\section*{Premises}

I am after the height above an evaporation source beyond which an atom has, on average, one collision left, and the way this height scales with the evaporation rate. The source is a flat disc of radius $a$ that emits $N$ atoms of mass $m$ per second, uniformly over its area and with a cosine law. I measure $r$ from its centre, $\theta$ from its normal and $z$ along the axis. Collisions are binary, with a constant total cross-section $s$. I count them on the undisturbed plume: the density is that of free flight, and the test atom keeps its speed and its straight path. All results below are statements about this count. The plume expands into unbounded vacuum until I add a substrate and a background gas.

The speeds $w$ have one distribution $f(w)$, weighted by number density and normalised to one, at every point and in every direction of flight. Angle brackets denote averages over $f$, and $v=\langle w\rangle$ is the mean speed. Two atoms with speeds $u$ and $w$, whose directions differ by an angle $\alpha$, have the mean relative speed
\begin{equation}
G(\alpha)=\left\langle\sqrt{u^2+w^2-2uw\cos\alpha}\right\rangle,\qquad g\equiv G(0)=\langle|u-w|\rangle .
\label{eq:G}
\end{equation}
Among partners of density $n$ and velocity $\mathbf w$, a test atom of velocity $\mathbf u$ has $ns|\mathbf u-\mathbf w|/u$ collisions per unit path. The atoms that cross a surface in a given direction have the speed distribution $uf(u)/v$. The factor $1/u$ therefore cancels in the average over them, which leaves $nsG/v$ collisions per unit path. I call $K(z)$ the integral of this from height $z$ outward along the axis, and I define the last-collision height by $K(z_L)=1$.

\section*{Dimensions and the point source}

For a point source all atoms at a given place move radially, so $G=g$. The five quantities $z_L$, $N$, $s$, $v$ and $g$ involve length and time, and form three groups: $z_L/\sqrt s$, $N\sqrt s/v$ and $g/v$. Since the count is proportional to density times cross-section, $N$ and $s$ enter as the product $Ns$. Two groups remain, and
\begin{equation}
z_L=\ell\,\Phi(\gamma),\qquad \ell=\frac{Ns}{v},\qquad \gamma=\frac gv .
\end{equation}
At fixed $v$ and $g$, linear growth with rate thus follows before any integration. A departure from it needs a second length, or speeds that change with the rate.

The cosine flux $N\cos\theta/(\pi r^2)$ integrates to $N$ over a hemisphere, and the density is this flux divided by $v$. Along any ray the number of later collisions is
\begin{equation}
\int_r^\infty\frac{N\cos\theta}{\pi v r'^2}\,\frac{sg}{v}\,dr'=\frac{R\cos\theta}{r},\qquad
R=\frac{Nsg}{\pi v^2}=\frac{\gamma\ell}{\pi}.
\label{eq:R}
\end{equation}
Hence $\Phi=\gamma/\pi$ and $z_L=R$. The last-collision surface is $r=R\cos\theta$, a sphere of diameter $R$ that touches the source plane at the origin.

To fix $\gamma$ I take a Maxwell distribution at the source temperature $T$,
\begin{equation}
f(w)=\frac{4w^2}{\sqrt\pi\,w_p^3}\,e^{-w^2/w_p^2},\qquad w_p=\sqrt{\frac{2k_BT}{m}},\qquad v=\frac{2w_p}{\sqrt\pi}.
\end{equation}
In \eqref{eq:G} I put $u=\rho w_p\cos(\psi/2)$ and $w=\rho w_p\sin(\psi/2)$. The radial integral is $\int_0^\infty\rho^6e^{-\rho^2}d\rho=15\sqrt\pi/16$, and the integrand is symmetric about $\psi=\pi/2$, so
\begin{equation}
G(\alpha)=\frac{15}{8}\,v\int_0^{\pi/2}\sin^2\psi\,\sqrt{1-\sin\psi\cos\alpha}\;d\psi .
\label{eq:GM}
\end{equation}
At $\alpha=0$ the root equals $\cos(\psi/2)-\sin(\psi/2)$, and the integral gives
\begin{equation}
\gamma=\frac{7\sqrt2-8}{4}=0.475.
\end{equation}

\section*{Source radius at fixed relative speed}

The radius $a$ brings in the group $R/a$. From a point on the axis the disc fills a cone of half-angle $\alpha_0=\arctan(a/z)$, within which the density per unit solid angle is $N/(\pi^2a^2v)$. Partners inclined at $\alpha$ reach the axis up to the height $a\cot\alpha$. Integrating over height first, with $2\pi\sin\alpha\,d\alpha$ as the element of solid angle, I get
\begin{equation}
K(z)=\frac{2\ell}{\pi a^2}\int_0^{\alpha_0}\frac{G(\alpha)}{v}\,(a\cos\alpha-z\sin\alpha)\,d\alpha .
\label{eq:K}
\end{equation}
This count is finite at $z=0$ and decreases with $z$. A last-collision point above the source therefore exists if $K(0)>1$, and does not exist otherwise.

To isolate the effect of the density I first replace $G$ by the constant $g$. The count and its root are
\begin{equation}
K_g(z)=\frac{2R}{a^2}\left(\sqrt{z^2+a^2}-z\right),\qquad z_L=R-\frac{a^2}{4R}\quad\left(R\ge\frac a2\right).
\label{eq:Kg}
\end{equation}
The near and far forms of the count are
\begin{equation}
K_g=\frac{2R}{a}\left(1-\frac za+\dots\right)\quad(z\ll a),\qquad
K_g=\frac Rz\left(1-\frac{a^2}{4z^2}+\dots\right)\quad(z\gg a),
\end{equation}
and their leading terms cross at $z=a/2$. The threshold is $R=a/2$. Just above it, with $\epsilon=2R/a-1$, the root rises as $z_L=a(\epsilon-\epsilon^2/2+\dots)$. The local exponent of the rate is
\begin{equation}
\frac{d\ln z_L}{d\ln N}=\frac{4R^2+a^2}{4R^2-a^2},
\end{equation}
which diverges at threshold and approaches one as $1+a^2/(2R^2)$ for $R\gg a$. Because $G(\alpha)\ge g$ by \eqref{eq:G}, $K_g$ is a lower bound on the count \eqref{eq:K}.

\section*{Narrow speed distributions}

The limit $\gamma\to0$ sends $R$ to zero, yet atoms from different parts of the disc still cross. With a single speed, $G=2v\sin(\alpha/2)$, and I call the resulting count $K_1$. The integrand of \eqref{eq:K} vanishes at its upper limit, so differentiation gives
\begin{equation}
-\frac{dK_1}{dz}=\frac{16\ell}{3\pi a^2}\sin^3\frac{\alpha_0}{2}
=\frac{2\ell a}{3\pi z^3}\left(1-\frac{9a^2}{8z^2}+\dots\right),
\end{equation}
where the expansion is for $z\gg a$. I integrate back from infinity and solve $K_1=1$:
\begin{equation}
K_1=\frac{\ell a}{3\pi z^2}\left(1-\frac{9a^2}{16z^2}+\dots\right),\qquad
z_L=z_0\left(1-\frac{9a^2}{32z_0^2}+\dots\right),\qquad z_0=\sqrt{\frac{\ell a}{3\pi}} .
\end{equation}
For $z_0\gg a$ the height now grows as $N^{1/2}$, because the relative speed falls as $1/z$ along the path.

For a general $f$, the triangle inequality shows that $G$ differs from either of $g$ and $2v\sin(\alpha/2)$ by no more than the other. The weight in \eqref{eq:K} is non-negative, so $K$ differs from either of $K_g$ and $K_1$ by no more than the other, and whichever dominates sets the scaling. Their far forms are equal at
\begin{equation}
z_\times=\frac{a}{3\gamma},
\end{equation}
and both $R$ and $z_0$ reach this height at $\ell=\pi a/(3\gamma^2)$. For $\gamma\ll1$ I thus have a square-root law in the range $a\ll z_L\ll z_\times$ and the linear law for $z_L\gg z_\times$. For Maxwell speeds $z_\times=0.702\,a$, which is less than $a$, so the square-root range is absent.

\section*{The disc with Maxwell speeds}

I now insert \eqref{eq:GM} into \eqref{eq:K} and call the count $K_M$. At $z=0$ the angles $\psi$ and $\alpha$ are polar coordinates on an octant of the unit sphere, with area element $\sin\psi\,d\psi\,d\alpha$. The remaining integrand is $x\sqrt{1-x}$, where $x=\sin\psi\cos\alpha$ is a Cartesian coordinate. The octant has area $(\pi/2)\,dx$ between $x$ and $x+dx$, so
\begin{equation}
K_M(0)=\frac{2\ell}{\pi a}\cdot\frac{15}{8}\cdot\frac\pi2\int_0^1x\sqrt{1-x}\,dx=\frac{\ell}{2a}.
\label{eq:KM0}
\end{equation}
The threshold rate is therefore
\begin{equation}
N_c=\frac{2av}{s}.
\label{eq:Nc}
\end{equation}
It is proportional to the radius of the source, so the threshold flux per unit area falls as $1/a$.

The far field needs $G$ at small $\alpha$. With $\chi=\pi/2-\psi$ also small, the root in \eqref{eq:GM} becomes $\sqrt{(\chi^2+\alpha^2)/2}$. In the range $\alpha\ll\chi\ll1$ this exceeds its value at $\alpha=0$ by $\alpha^2/(2\sqrt2\,\chi)$, and the integral over $\chi$ yields a logarithm:
\begin{equation}
\frac{G(\alpha)}{v}=\gamma+c\,\alpha^2\ln\frac1\alpha+O(\alpha^2),\qquad c=\frac{15}{16\sqrt2}.
\end{equation}
To logarithmic order I may replace $\ln(1/\alpha)$ by $\ln(z/a)$ in \eqref{eq:K}. Using $\int_0^{a/z}\alpha^2(a-z\alpha)\,d\alpha=a^4/(12z^3)$, I find
\begin{equation}
K_M=\frac Rz\left[1+\frac{c}{6\gamma}\,\frac{a^2}{z^2}\ln\frac za+O\!\left(\frac{a^2}{z^2}\right)\right],\qquad
z_L=R+\frac{c}{6\gamma}\,\frac{a^2}{R}\ln\frac Ra+O\!\left(\frac{a^2}{R}\right),
\end{equation}
with $c/(6\gamma)=0.233$. The linear law is recovered for $R\gg a$. Its leading correction is positive, opposite in sign to that in \eqref{eq:Kg}: the gain in relative speed from crossing paths outweighs the loss of density by a logarithm.

\section*{Substrate distance and background gas}

I return to the point source and add an absorbing substrate at height $H$, together with a uniform background gas that contributes $1/\lambda$ collisions per unit path. The new groups are $R/H$ and $H/\lambda$. The count up to the substrate is
\begin{equation}
K(z)=\frac Rz-\frac RH+\frac{H-z}{\lambda},
\end{equation}
so $z_L$ is the positive root of
\begin{equation}
\frac{z_L^2}{\lambda}+\left(1+\frac RH-\frac H\lambda\right)z_L-R=0 .
\end{equation}
Without gas, $z_L=RH/(R+H)$. This is $R(1-R/H+\dots)$ for $R\ll H$ and saturates as $H(1-H/R+\dots)$ for $R\gg H$, with the crossover at $R=H$. With gas, and for $R\ll H$, the root has the forms
\begin{equation}
z_L=
\begin{cases}
R\,(1-R/H+H/\lambda+\dots), & \lambda\gg H,\\
\sqrt{RH}-R/2+\dots, & \lambda=H,\\
H-\lambda+R\lambda^2/H^2+\dots, & \lambda\ll H.
\end{cases}
\end{equation}
The leading dependence on rate passes from $N$ through $N^{1/2}$ to none as $\lambda$ falls through $H$. In the last case the final collision lies about one free path in front of the substrate. Locally, the plume contributes $R/z^2$ collisions per unit path, so the gas dominates beyond $z=\sqrt{R\lambda}$.

\section*{Raising the rate by heating}

Suppose the rate is raised by heating a source of fixed area, with a vapour pressure $p\propto e^{-E/k_BT}$ and constant $E$. The Hertz--Knudsen law with a constant evaporation coefficient gives $N\propto T^{-1/2}e^{-E/k_BT}$. For Maxwell speeds $\gamma$ is constant and $v\propto T^{1/2}$, so $R\propto NT^{-1/2}$. With $\beta=E/(k_BT)>1$, the logarithmic derivatives of $N$ and $R$ with respect to $T$ are $\beta-1/2$ and $\beta-1$, and
\begin{equation}
\frac{d\ln R}{d\ln N}=1-\frac{1}{2\beta-1}.
\label{eq:heat}
\end{equation}
For large $\beta$ the exponent falls short of one by $1/(2\beta)$ to leading order.

\section*{Gold from a boat}

I take gold, of atomic mass 196.97 amu, evaporating at $\dot m=0.001$ g/s, so that $N=\dot m/m=3.06 \times 10^{18}$ atoms per second. I model the melt in the boat as a disc with Maxwell speeds, with an assumed radius $a=3$ mm, an assumed temperature $T=1900$ K and an assumed cross-section $s=0.5$ nm$^2$. The numbers that follow belong to this model.

The speeds are $v=452$ m/s and $g=215$ m/s, and the lengths are $\ell=3.38$ mm and $R=0.511$ mm. Since $R/a=0.170$ is below $1/2$, the condition $R\gg a$ for reading $R$ as the last-collision height fails. The whole count from the melt outward is $K_g(0)=0.341$ at fixed relative speed and $K_M(0)=0.564$ with crossing paths included. Both are below one, so at this rate the model has no last-collision point on the axis. By \eqref{eq:Nc} one appears above $mN_c=0.00177$ g/s, or at the given rate if the radius is reduced below $\ell/2=1.69$ mm.

At fixed $T$ every count is proportional to the rate, so the mass rate that puts the last collision at height $z$ is $\dot m/K(z)$. The table lists it in g/s, for unbounded vacuum, from \eqref{eq:R}, from \eqref{eq:Kg}, and from \eqref{eq:K} with \eqref{eq:GM}.

\begin{center}
\begin{tabular}{cccc}
\hline
$z_L/a$ & point source & disc, fixed $g$ & disc, Maxwell speeds\\
\hline
0 & 0 & $0.00293$ & $0.00177$\\
1 & $0.00587$ & $0.00708$ & $0.00574$\\
3 & $0.0176$ & $0.0181$ & $0.0171$\\
10 & $0.0587$ & $0.0588$ & $0.0583$\\
\hline
\end{tabular}
\end{center}

At the three heights above the melt, the point-source law gives the rate of the Maxwell disc to within five per cent. If the rate is raised by heating, an assumed $E=3.5$ eV gives $\beta=21.4$, and the exponent \eqref{eq:heat} is $0.976$.

The plot below shows the mass rate that puts the last collision at $z_L$ in the three models of the table, at fixed $T=1900$ K, $a=3$ mm and $s=0.5$ nm$^2$. For $z_L\gg a$ both disc curves join the linear law of the point source, while for $z_L\ll a$ they level off at their threshold rates. The given rate lies below both thresholds, so only the point source has a last-collision point at that rate.

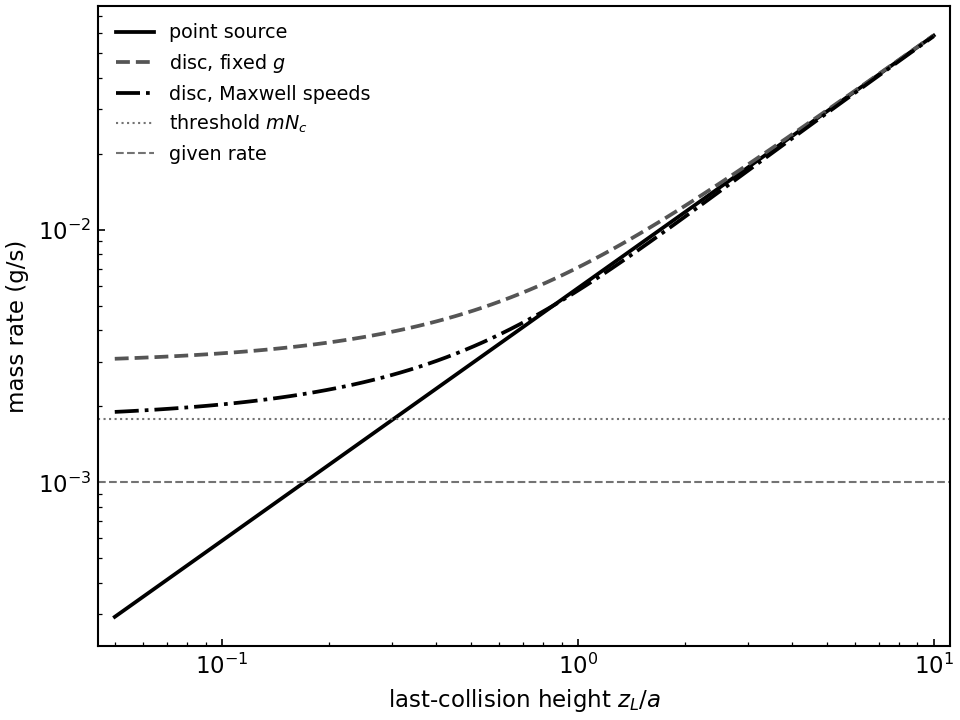

Finally I place the substrate at $H=300$ mm and assume a background free path $\lambda=5$ m. Collisions with the gas overtake those within the plume at $\sqrt{R\lambda}=50.6$ mm. The substrate removes $R/H=0.00170$ from the count, to leading order in $a/H$, and the gas adds $H/\lambda=0.0600$. At the given rate an atom on the axis then has on average $0.622$ collisions between melt and substrate, still fewer than one.